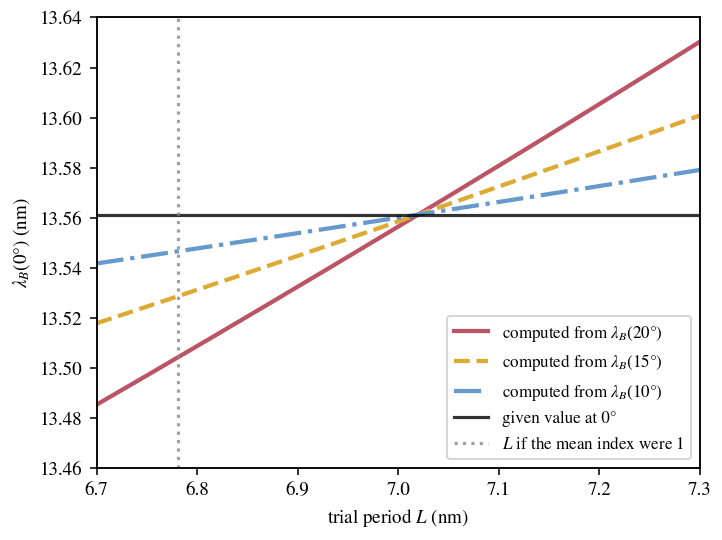

How much of each period in this extreme-ultraviolet multilayer mirror is absorber? The crossing holds the answer. In the model behind the curves, the Bragg wavelength at angle $\theta$ from the normal obeys $\lambda_B^2(\theta)=4L^2(\bar n^2-\sin^2\theta)$, with period $L$ and mean index $\bar n$. Each curve takes the wavelength at one oblique angle and works back to normal incidence with a trial period. Only the true period makes all three agree with the black line.

**Reading.** The dotted line marks $L_1=\lambda_B(0°)/2$, the period that would suffice without refraction. Since the true period is $L=\lambda_B(0°)/(2\bar n)$, the mean index decrement is

$$\bar\delta = 1-\bar n=\frac{L-L_1}{L}.$$

Read $L$ below the common crossing. Its horizontal distance from the dotted line is about 0.24 nm, so $\bar\delta\approx0.034$.

**Uncertainty.** Use the steepest curve to locate the crossing. It rises from about 13.485 to 13.630 nm across the 0.6 nm wide frame, a slope of 0.24. A vertical misreading of 0.002 nm therefore moves the crossing by 0.008 nm. On the 10° curve, with a slope near 0.06, the same slip would move it by about 0.03 nm. Adding 0.005 nm in quadrature for the dotted line gives $L-L_1=0.24\pm0.01$ nm and

$$\bar\delta=0.034\pm0.0014.$$

**Absorber share.** The decrements of the two materials are $\delta_A=0.0783$ (absorber) and $\delta_S=0.0008$ (spacer). Weighting them by thickness gives the absorber fraction

$$\Gamma=\frac{\bar\delta-\delta_S}{\delta_A-\delta_S}=\frac{0.034-0.0008}{0.0775}\approx0.43\pm0.02.$$

At $L\approx7$ nm, that is about 3.0 nm of absorber per period, known to little better than 0.15 nm. The period itself is fixed to roughly 0.1 %, but the composition only to about 4 %, because it rests on the small difference between $L$ and $L_1$.

Time and hardware: a run of the calculation behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
